## Relaxation of an expanding sheath to its steady thickness

A step of negative voltage on a flat target first expels the electrons near it. The edge of the depleted layer then moves into the plasma until the ions that drift into the layer carry the whole space-charge-limited current. The derivation below gives the edge position as a function of time.

### Premises and conventions

The target is the plane $x=0$. The sheath fills $0<x<s(t)$ and the plasma fills $x>s(t)$. Current densities toward the target are counted positive, and $J$ denotes ion current. The charge $e$ is positive, $M$ is the mass of the singly charged ions, and $T_e$ is the electron temperature expressed as a voltage.

1. At $t=0$ the target drops by $V_0$ below the plasma edge and stays there. The rise time is set to zero.
2. The plasma has uniform density $n_0$ up to the sheath edge, and its ions drift toward the target at the Bohm speed
$$u_B=\sqrt{\frac{eT_e}{M}} .$$
3. The sheath contains no electrons and no negative ions, and ions cross it without collisions.
4. The ions do not move while the electrons are expelled. This fixes the initial thickness $s(0)=s_0$, the matrix-sheath thickness.
5. For $t>0$ the sheath is quasi-static: at each instant the ion current is uniform across it and has the Child value for the thickness $s(t)$ and the voltage $V_0$. In this Child law the entry speed of the ions and the electric field at the edge are set to zero.

### The initial thickness

Let $\zeta=s-x$ be the distance from the edge toward the target, and let $\psi(\zeta)$ be the amount by which the potential lies below its edge value. Poisson's equation for an ion density $n$ reads

$$\frac{d^2\psi}{d\zeta^2}=\frac{e\,n}{\varepsilon_0},\qquad \psi(0)=\psi'(0)=0 .$$

Immediately after the electrons have left, $n=n_0$. One integration gives $\psi'=en_0\zeta/\varepsilon_0$, and a second gives $\psi=en_0\zeta^2/(2\varepsilon_0)$. The condition $\psi(s_0)=V_0$ then yields

$$s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}} .$$

### The quasi-static current

By premise 5 an ion at depth $\zeta$ has speed $v=\sqrt{2e\psi/M}$, and the uniform current fixes its density as $n=J/(ev)$. Poisson's equation becomes

$$\frac{d^2\psi}{d\zeta^2}=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2e}}\;\psi^{-1/2}.$$

Multiply by $\psi'$ and integrate from the edge, where $\psi$ and $\psi'$ vanish:

$$\frac12\left(\frac{d\psi}{d\zeta}\right)^2=\frac{2J}{\varepsilon_0}\sqrt{\frac{M}{2e}}\;\psi^{1/2}.$$

The potential drop grows toward the target, so the positive root applies:

$$\psi^{-1/4}\frac{d\psi}{d\zeta}=2\left(\frac{J}{\varepsilon_0}\right)^{1/2}\left(\frac{M}{2e}\right)^{1/4}.$$

A further integration gives

$$\frac43\,\psi^{3/4}=2\left(\frac{J}{\varepsilon_0}\right)^{1/2}\left(\frac{M}{2e}\right)^{1/4}\zeta .$$

Setting $\psi(s)=V_0$ and squaring produces the Child law

$$J(s)=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s^2}.$$

The corresponding profile is $\psi=V_0(\zeta/s)^{4/3}$.

### Supply at the moving edge

During a short time $dt$ the edge advances by $\dot s\,dt$ into the plasma, while the plasma ions move toward it by $u_B\,dt$. The ions that enter the sheath therefore come from a slab of thickness $(\dot s+u_B)\,dt$ and density $n_0$. The current supplied at the edge is $en_0(\dot s+u_B)$, and premise 5 equates it to the Child current:

$$en_0\left(\frac{ds}{dt}+u_B\right)=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s^2}.$$

The edge is at rest when $J=en_0u_B$. The thickness $s_c$ at which this happens follows from the Child law:

$$s_c^2=\frac{4\varepsilon_0}{9\,e n_0u_B}\sqrt{\frac{2e}{M}}\;V_0^{3/2}.$$

Division of the current balance by $en_0$ turns it into

$$\frac{ds}{dt}=u_B\left(\frac{s_c^2}{s^2}-1\right).$$

The edge advances if $s<s_c$. To see when the initial sheath meets this condition, divide $s_c^2$ by $s_0^2$ and insert the Bohm speed:

$$\frac{s_c^2}{s_0^2}=\frac{2}{9}\,\frac{\sqrt{2eV_0/M}}{u_B}=\frac29\sqrt{\frac{2V_0}{T_e}} .$$

Thus $s_0<s_c$ holds when $V_0>\tfrac{81}{8}T_e$. This inequality is assumed from here on.

### Integration

Separation of the variables gives

$$\frac{s^2}{s_c^2-s^2}\,ds=u_B\,dt .$$

The left side is split by writing its numerator as $s_c^2-(s_c^2-s^2)$:

$$\frac{s^2}{s_c^2-s^2}=\frac{s_c^2}{s_c^2-s^2}-1 .$$

For $0<s<s_c$ the derivative of $s_c\,\mathrm{artanh}(s/s_c)$ is $s_c^2/(s_c^2-s^2)$. Integration therefore yields

$$\boxed{\,s_c\,\mathrm{artanh}\frac{s}{s_c}-s=u_Bt+C\,}$$

and the matrix sheath at $t=0$ fixes the constant:

$$C=s_c\,\mathrm{artanh}\frac{s_0}{s_c}-s_0 .$$

With $\sigma=s/s_c$, $\sigma_0=s_0/s_c$ and $F(\sigma)=\mathrm{artanh}\,\sigma-\sigma$, the same law is

$$F(\sigma)-F(\sigma_0)=\frac{u_Bt}{s_c}.$$

Since $F'(\sigma)=\sigma^2/(1-\sigma^2)$ is positive for $0<\sigma<1$ and $F$ grows without bound as $\sigma\to1$, each time $t\ge0$ belongs to one thickness between $s_0$ and $s_c$. The thickness increases steadily and approaches $s_c$ as $t\to\infty$.

### Early expansion and late relaxation

Multiplying the equation of motion by $s^2$ gives

$$\frac{d}{dt}\frac{s^3}{3}=u_B\left(s_c^2-s^2\right)<u_Bs_c^2 .$$

Integration of the inequality supplies an upper bound for $t>0$:

$$s^3<s_0^3+3s_c^2u_Bt=s_0^3\left(1+\frac23\,\omega_{pi}t\right),\qquad \omega_{pi}=\sqrt{\frac{e^2n_0}{\varepsilon_0M}} .$$

The second form uses $s_c^2u_B=\tfrac29 s_0^2\sqrt{2eV_0/M}$ and $\sqrt{2eV_0/M}=\omega_{pi}s_0$. The bound becomes an equality if the drift $u_B$ is dropped from the edge supply, which leaves a cube-root expansion without a steady state.

For the late stage, write $\mathrm{artanh}\,\sigma=\tfrac12\ln[(1+\sigma)/(1-\sigma)]$. The law then rearranges to

$$1-\sigma=(1+\sigma)\exp\left[-2\left(\sigma+F(\sigma_0)+\frac{u_Bt}{s_c}\right)\right].$$

As $\sigma\to1$ the remaining factors of $\sigma$ on the right tend to 1, so that

$$1-\frac{s}{s_c}\simeq2\exp\left[-2-2F(\sigma_0)-\frac{t}{\tau}\right],\qquad \tau=\frac{s_c}{2u_B}.$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 as $t\to\infty$. The time $\tau$ is half the time an ion moving at $u_B$ would need to cover the steady thickness.

### Ions drawn through the edge

The number of ions per area that cross the moving edge between 0 and $t$ is the time integral of $n_0(\dot s+u_B)$:

$$\Phi(t)=n_0\left(s-s_0+u_Bt\right)=n_0s_c\left(\mathrm{artanh}\frac{s}{s_c}-\mathrm{artanh}\frac{s_0}{s_c}\right).$$

The second form follows by inserting the relaxation law for $u_Bt$. Ions already inside the matrix sheath at $t=0$ are not part of $\Phi$.

### Size of the quasi-static approximation

Premise 5 neglects the change in the number of ions stored in the sheath. The Child profile gives the size of this term. By Gauss's law, the stored number per area is $N=\varepsilon_0\psi'(s)/e$. Since $\psi'(s)=4V_0/(3s)$,

$$N=\frac{4\varepsilon_0V_0}{3es}=\frac23\,n_0\frac{s_0^2}{s},\qquad
\frac{dN}{dt}=-\frac23\,\frac{s_0^2}{s^2}\,n_0\frac{ds}{dt}.$$

The neglected rate is thus a fraction $\tfrac23(s_0/s)^2$ of the rate $n_0\dot s$ at which the advancing edge uncovers ions. The fraction is $\tfrac23$ at the start and falls to $\tfrac23\sigma_0^2$ in the steady state.

Its effect on the timing can be found by assigning the Child current to the target and keeping the storage term. Ion conservation, $dN/dt=n_0(\dot s+u_B)-J/e$, then gives

$$\left(1+\frac23\frac{s_0^2}{s^2}\right)\frac{ds}{dt}=u_B\left(\frac{s_c^2}{s^2}-1\right).$$

Separation and integration yield the modified time $t^*$ at which the same thickness is reached:

$$\frac{u_Bt^*}{s_c}=F(\sigma)-F(\sigma_0)+\frac23\sigma_0^2\left(\mathrm{artanh}\,\sigma-\mathrm{artanh}\,\sigma_0\right).$$

The steady thickness is unchanged, while the late decay time becomes $\tau(1+\tfrac23\sigma_0^2)$.

The transit time leads to the same parameter. In the Child profile the speed is $v=\sqrt{2eV_0/M}\,(\zeta/s)^{2/3}$, and integrating $d\zeta/v$ from 0 to $s$ gives a transit time $3s/\sqrt{2eV_0/M}$. At $s=s_c$ its ratio to $\tau$ is $6u_B/\sqrt{2eV_0/M}=\tfrac43\sigma_0^2$. Both measures become small when $V_0/T_e$ is large, because $\sigma_0^2=\tfrac92\sqrt{T_e/(2V_0)}$.

### Illustration: a boron doping pulse in BF₃

Consider a pulse of 1000 V and 5 µs in a model BF₃ plasma. The assumed parameters are a density $n_0$ of 10¹⁰ cm⁻³ and an electron temperature $T_e$ of 3 V. The model further assumes that BF₂⁺ is the sole ion species. Its mass is taken as the sum of the atomic masses, with 11.009 amu for boron-11 and 18.998 amu for each fluorine atom.

The Bohm speed is 2430 m/s. The matrix sheath has thickness $s_0$ = 3.32 mm, and the steady Child sheath has thickness $s_c$ = 7.96 mm. Hence $\sigma_0$ = 0.417, which satisfies the condition for expansion. The late relaxation time is $\tau$ = 1.64 µs.

The relaxation law gives the time for each chosen thickness directly, and the Child law gives the ion current density at that moment:

| $s/s_c$ | $s$ (mm) | $t$ (µs) | $J$ (A/m²) |
|---|---:|---:|---:|
| $\sigma_0$ | 3.32 | 0 | 22.3 |
| 1/2 | 3.98 | 0.0726 | 15.6 |
| 3/4 | 5.97 | 0.642 | 6.92 |
| 9/10 | 7.17 | 1.79 | 4.81 |
| 99/100 | 7.88 | 5.34 | 3.97 |

At the end of the pulse, the numerical root of the law is $s/s_c$ = 0.9877, or $s$ = 7.87 mm. The remaining fractional distance to the steady thickness is 0.0123; the late-time formula gives 0.0121. During the pulse, 1.67 × 10¹⁰ ions per cm² cross the moving edge.

How far do the cube-root expansion and the late-time formula follow the moving edge? The plot compares both with the relaxation law during the pulse, for BF₂⁺ ions at $V_0$ = 1000 V, $n_0$ = 10¹⁰ cm⁻³ and $T_e$ = 3 V. Without the drift $u_B$ the edge soon runs ahead and passes $s_c$ after 1.01 µs, whereas the relaxation law levels off below $s_c$ and merges with the late-time formula.

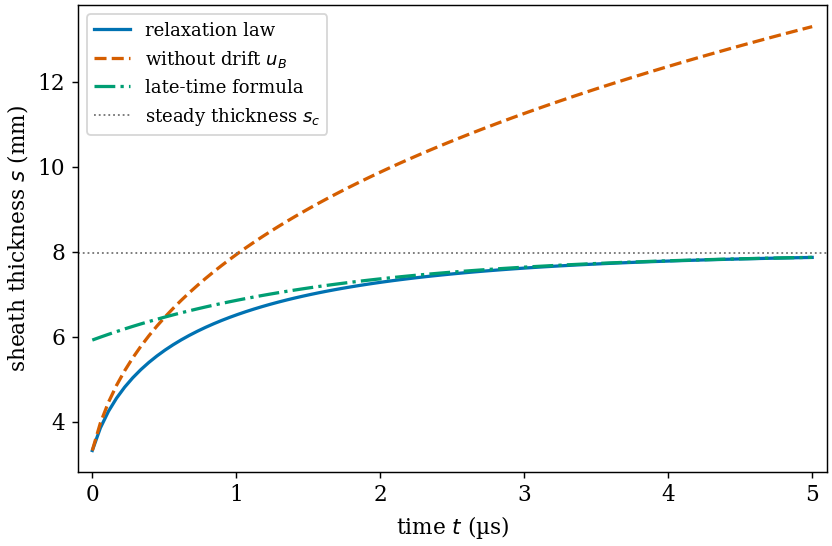

With the storage term retained, the sheath reaches this same thickness after 5.80 µs instead of 5 µs. For these assumed plasma parameters, the quasi-static law therefore shortens the time to this thickness by 14 percent relative to the equation that includes storage.